Class E efficiency: predicting the response to width, frequency, supply and gate drive

A transistor that serves as the switch of a class E amplifier has a resistance R_on when it conducts and an output capacitance C_out across its terminals. Making it wider lowers the first and raises the second. Take a model of a 65 nm CMOS switch at 2.4 GHz and change one thing at a time. In which direction does the efficiency move, and by how much? At each paragraph marked "Predict", write down an answer before you read on.

1. The model

A supply V feeds the drain through a lossless choke, large enough to carry a constant current I. The circuit is in its periodic steady state, so the choke has no mean voltage and the mean of the drain voltage v equals V. The dc power is P = VI.

Three paths lead from the drain to ground. The first is the switch. With θ = ωt and ω = 2πf, it is open for 0 < θ < π and is a resistance R_on for π < θ < 2π, and it changes state instantaneously. The second is a linear, lossless shunt capacitance C, made up of C_out and any external capacitor. The third is the load branch, a lossless series filter and a resistor R. This branch passes the fundamental, blocks dc and all harmonics, and has the impedance R + jX at ω, with X > 0 meaning inductive.

The efficiency η is the power in R divided by P; the power that drives the gate is not counted. The loss fraction is λ = 1 − η.

For a transistor of width W we assume

R_on = r/W,   C_out = cW,

where r and c do not depend on width, frequency or drain voltage. The product τ = R_on C_out = rc is then a time that does not contain W.

The switch and the capacitance together receive the constant choke current minus the sinusoidal load current. Their combined current is therefore I g(θ), with

g = 1 + a sin θ + b cos θ,   (1)

where a and b are still unknown. Define the scaled voltage u = ωCv/I. The current balance at the drain becomes

du/dθ = g (open),   du/dθ + u/ε = g (closed),   ε = ωR_on C.   (2)

Write the fundamental of u as u_s sin θ + u_c cos θ. The load current is i_L = −I(a sin θ + b cos θ), and the fundamental of v must equal R i_L + X di_L/dθ. Comparing sines and cosines gives

u_s = −ρa + ξb,   u_c = −ρb − ξa,   with ρ = ωCR, ξ = ωCX.   (3)

If ū is the mean of u over a period, the condition on the mean drain voltage reads

V = Iū/(ωC).   (4)

We call the amplifier tuned when both v and its slope are zero just before the switch closes. To retune it is to choose R and X so that these two class E conditions hold again after a change.

2. The waveforms of an ideal switch

Begin with R_on → 0. The voltage is zero while the switch is closed, and any charge left on C at θ = π is removed at once. While the switch is open, integration of (2) from u(0) = 0 gives

u = θ + a(1 − cos θ) + b sin θ.   (5)

Its final value, its mean over the whole period and its Fourier coefficients are

u(π) = π + 2a,   ū = π/4 + a/2 + b/π,
u_s = 1 + 2a/π + b/2,   u_c = −2/π − a/2.   (6)

Predict. Once the amplifier is tuned, is there any freedom left in the shape of the waveform? Can R be chosen independently of C?

The answer to both questions is no, because two conditions fix the two constants. Zero voltage requires a = −π/2, and zero slope requires g(π) = 1 − b = 0. Then ū = 1/π, u_s = 1/2 and u_c = π/4 − 2/π, and solving (3) gives

ωCR = 8/[π(π² + 4)] = 0.1836,
ωCX = (π² − 4)/[2(π² + 4)] = 0.2116.   (7)

Predict. The supply is held fixed, C is increased and the load is retuned. Does the amplifier draw more power or less?

It draws more. The drain voltage is a charge divided by C, its shape is fixed and its mean must remain V, so the current has to grow in proportion to C. Putting ū = 1/π into (4), and then using (7), we find

I = πωCV,   P = πωCV² = 8V²/[(π² + 4)R].   (8)

The voltage peaks where g = 0 inside the open interval, that is, where tan(θ/2) = 2/π. There the terms in a and b of (5) cancel and u = θ. Since v = Vu/ū, the peak is

v_max = 2π arctan(2/π) V = 3.562 V,   (9)

with V still denoting the supply voltage.

3. The conduction loss

Now let ε be small but not zero. The tuned waveforms change by terms of order ε. The loss is R_on times the mean square of the switch current and so already carries one factor of R_on. To first order in ε it can therefore be computed with the ideal current.

Predict. Is the mean square of the switch current, averaged over a whole period, smaller or larger than 2I²?

It is larger. Neither the capacitance nor the load passes dc, so the switch must carry an average of 2I during its half period. A flat pulse of that height would have a mean square of 2I², and any other shape with the same mean has more. With g = 1 − (π/2) sin θ + cos θ, the integral of g² from π to 2π has four nonzero parts: π from the constant, π³/8 from the squared sine, π/2 from the squared cosine and 2π from the product of the constant and the sine. Dividing their sum by 2π gives

P_loss = m I²R_on,   m = (π² + 28)/16 = 2.367.

The loss fraction is λ = mIR_on/V. Equation (8) supplies I/V in terms of either R or C, so there are two forms of one result:

λ ≈ (π² + 28)/[2(π² + 4)] × R_on/R = 1.365 R_on/R,   (10)

λ ≈ κωR_on C,   κ = π(π² + 28)/16 = 7.44.   (11)

Predict. By (10), a wider transistor at a fixed load has a smaller loss. Can the loss be made as small as we like in this way?

It cannot while the amplifier stays tuned. At a given frequency and load, (7) fixes C, and the transistor's own capacitance has to fit inside that allowance. Writing R_on C = τC/C_out turns (11) into

λ ≈ κωτ (C/C_out),   with C/C_out ≥ 1.   (12)

The loss is least when the transistor supplies all the shunt capacitance, and then

η ≈ 1 − 7.44 ωR_on C_out.   (13)

This limit does not contain the width. It holds to first order in ωR_on C_out, under the premises of Section 1, for a load that is tuned to the width in question.

4. The reference design

Assume the round model parameters r = 500 Ω·µm and c = 1 fF/µm, a width of 2000 µm and a supply of 0.6 V, with no external capacitor. All the numbers that follow belong to this model switch.

The transistor has R_on = 0.250 Ω, C_out = 2 pF and τ = 0.500 ps. At 2.4 GHz the small parameter is ε = 0.00754. Equation (7) calls for R = 6.09 Ω and X = 7.02 Ω. Equations (8) and (9) give I = 56.8 mA, P = 34.1 mW and a peak drain voltage of 2.14 V.

The switch dissipates 1.91 mW. The loss fraction is 5.61 % and the efficiency is 94.4 %. Each change below starts from this design. In Changes 1 to 5, loads and powers come from (7) and (8), and losses from (10) and (11).

5. Six changes

Change 1. The width is doubled and the load is retuned.

Predict. The on-resistance halves. What happens to the efficiency, and what happens to the heat in the switch?

Reasoning. The capacitance doubles, so the tuned load resistance halves along with R_on, and the ratio in (10) stays the same. The new amplifier is equivalent to two copies of the old one in parallel. It should draw twice the power and dissipate twice the heat at the same efficiency.

Calculation. Now R_on = 0.125 Ω and R = 3.04 Ω, which gives λ = 5.61 % as before. The dc power is 68.2 mW and the dissipation is 3.82 mW. When the transistor supplies all of C, its width sets the power and leaves the efficiency alone.

Change 2. The width is halved, and an external capacitor keeps C at its old value.

Predict. Width had no effect on the efficiency in Change 1. Does it have one now?

Reasoning. It does. With C unchanged, the load and the current stay as they were, but that current now flows through twice the resistance. The external capacitor raises the current by (8) without adding any conductance to the switch. In (12) the ratio C/C_out goes from 1 to 2, so the loss fraction should double.

Calculation. The transistor has R_on = 0.500 Ω, and the external capacitor is 1 pF. With R still 6.09 Ω, the loss fraction is 11.2 % and the efficiency falls to 88.8 %. Read in reverse, this is a design rule: at a given power, supply and frequency, the efficiency rises as external capacitance is exchanged for transistor width, until none is left to exchange.

Change 3. The frequency is doubled and the load is retuned.

Predict. The switch still closes at zero voltage, so no stored energy is thrown away at turn-on. Does the loss fraction depend on frequency at all?

Reasoning. The susceptance ωC doubles, and with it the current that the tuned amplifier draws from the same supply. The dc power is linear in this current and doubles. The conduction loss is quadratic in it and grows fourfold. The loss fraction should therefore double, although it is still entirely conduction loss.

Calculation. At 4.8 GHz the tuned load is R = 3.04 Ω, the dc power is 68.2 mW and the dissipation is 7.65 mW. Hence λ = 11.2 % and η = 88.8 %. Halving the width and retuning would restore the original power, but by Change 1 it would not restore the efficiency.

A limit λ_max on the loss fraction thus sets a highest frequency. To first order it is f_max = λ_max/(2πκτ), which for a limit of 10 % is 4.28 GHz.

Change 4. The supply is raised by a factor of 3/2, with the gate drive unchanged.

Predict. Is the voltage drop across the switch now a smaller share of the supply, so that the efficiency improves?

Reasoning. With r and c fixed, the circuit is linear in each half period. Every current and voltage scales with the supply, including the drop across the switch. The tuning conditions (7) do not contain V. Both the power and the dissipation should grow by 9/4, with no change in their ratio.

Calculation. At 0.90 V the dc power is 76.7 mW and the dissipation is 4.30 mW, so λ = 5.61 %. The peak drain voltage rises to 3.21 V.

Predict. Keep the higher supply, but return to the original power by raising R and retuning, still with no external capacitor. Does (10) now promise a gain?

It does not. The load rises by 9/4 to 13.7 Ω, but (7) then allows 4/9 of the former capacitance. The width must shrink to 889 µm, and R_on rises by the same 9/4 to 0.562 Ω. The loss fraction remains 5.61 %.

Change 5. The gate voltage in the on state is raised.

For this change assume that r is inversely proportional to V_G − V_T, where V_G is the on-state gate voltage and V_T the threshold voltage, and that c is unaffected. Assume V_T = 0.4 V and V_G = 1.0 V for the reference design, and raise V_G to 1.2 V.

Predict. This lowers R_on, as widening did in Change 1. Will the gain be cancelled again?

Reasoning. This time the capacitance stays the same, so the load and the current stay the same too. The time τ itself has fallen. The loss fraction should be multiplied by the ratio of the old to the new value of V_G − V_T, which is 0.75.

Calculation. The on-resistance becomes 0.188 Ω and τ becomes 0.375 ps. Then λ = 4.20 % and η = 95.8 %, a gain of 1.4 percentage points.

Change 6. The width is doubled and the load is left as it was.

Predict. Equation (10) suggests that the loss fraction halves, to 2.80 %. Equation (13) suggests that it stays the same. Which is right, if either?

Reasoning. Neither equation applies, because both assume a tuned amplifier, and ρ and ξ now have twice the values in (7). The load was chosen to bring the old capacitance back to zero voltage in half a period, so we expect the doubled capacitance to be still charged when the switch closes. A leftover voltage v(π) costs the energy Cv(π)²/2 in each period, however small R_on is. If v(π) were equal to the supply voltage, this would amount to 1/(2π²), or 5.07 %, of the reference power. That is more than the suggested saving, so we expect the efficiency to fall.

Calculation. To isolate the new loss, return to the ideal switch and drop the tuning conditions. Inserting (6) into (3) gives two linear equations for a and b. With h = 1/2 − ξ and Δ = ρ(ρ + 2/π) + h², their solution is

a = −(ρ + 2h/π)/Δ,   b = [(2/π)(ρ + 2/π) − h]/Δ.

For ρ = 0.367 and ξ = 0.423 this gives a = −1.11 and b = 1.50. By (6), u(π) = 0.919 and ū = 0.708. The switch therefore closes on a voltage Vu(π)/ū, which is 1.30 times the supply voltage. Dividing the power fCv(π)²/2 by P = I²ū/(ωC) gives the turn-on loss fraction

λ_on = u(π)²/(4πū) = 9.51 %.   (14)

Even with a switch of vanishing resistance, this is larger than the whole loss of the reference design.

6. Testing the predictions with finite on-resistance

Predict. Does the independence of width in Change 1 survive beyond first order? Look at the parameters that appear in (2) before you answer.

Equation (2) can be solved without expanding in ε. If u₀ is the scaled voltage at the moment the switch opens, then

u = u₀ + θ + a(1 − cos θ) + b sin θ   (open),
u = ε + A sin θ + B cos θ + D exp[−(θ − π)/ε]   (closed),

where substitution into (2) gives A = ε(a + εb)/(1 + ε²) and B = ε(b − εa)/(1 + ε²). The capacitor voltage is continuous at both switching instants, so

u₀ + π + 2a = ε − B + D,
u₀ = ε + B + D exp(−π/ε).

Tuning adds b = 1 and u₀ + π + 2a = 0. These four linear equations fix a, b, u₀ and D, and (3) then gives the tuned ρ and ξ. The mean of v²/R_on during conduction, weighted by the half period and divided by P, is

λ = [1/(2πεū)] ∫ u² dθ,   integrated from π to 2π.   (15)

The four equations and (15) contain no parameter other than ε. The loss fraction of the tuned amplifier is thus a function of ε alone, and with C = C_out we have ε = ωτ. The independence of width and supply therefore holds in this model to all orders.

For Change 6 the two tuning conditions are replaced by (3), with ρ and ξ set to twice the values just found for the reference design. Equation (15) then includes the turn-on loss through the exponential term. In every other row of the table the load is tuned at that row's own ε.

Case | ε | λ from (11), % | λ from (15), % | η from (15), %
Reference | 0.00754 | 5.61 | 5.43 | 94.6
1. Double width, retuned | 0.00754 | 5.61 | 5.43 | 94.6
2. Half width, same C | 0.0151 | 11.2 | 10.5 | 89.5
3. Double frequency, retuned | 0.0151 | 11.2 | 10.5 | 89.5
4. Higher supply | 0.00754 | 5.61 | 5.43 | 94.6
5. Higher gate voltage | 0.00565 | 4.20 | 4.10 | 95.9
6. Double width, old load | 0.00754 | does not apply | 11.1 | 88.9

Every predicted direction is confirmed. In the tuned rows the first-order rule overstates the loss, by less than a tenth of its value. Doubling ε multiplies the loss fraction by 1.94, against the predicted 2, and the higher gate voltage multiplies it by 0.756, against the predicted 0.750.

Rows 1 and 6 have the same transistor and the same ε, yet the loss fraction in row 6 is 2.05 times that in row 1. To predict the response to a change, first ask whether the amplifier is still tuned. If it is, and ε is small, the loss fraction changes by the same factor as ωR_on C.

The loss fraction of the tuned amplifier is plotted against ε, both from the full result (15) and from the first-order rule (11), which overstates it more as ε grows. The tuned rows of the table fall on just three points of the full curve, because rows 1 and 4 coincide with the reference and row 2 with row 3. Change 6 lies well above the curve, at 11.1 % where tuning would give 5.43 %.

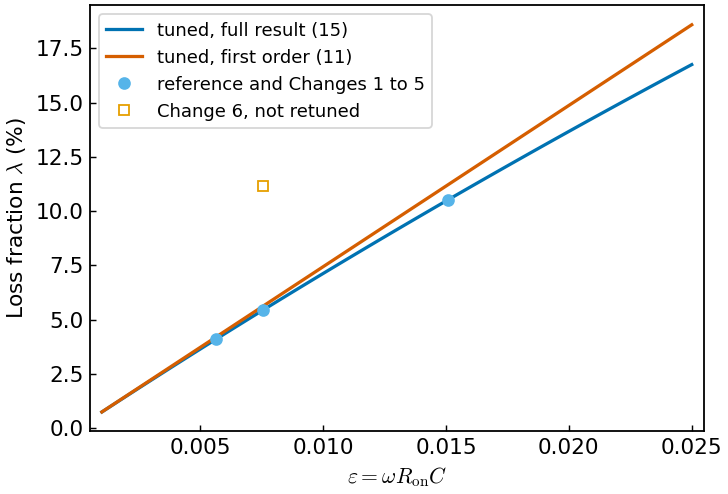

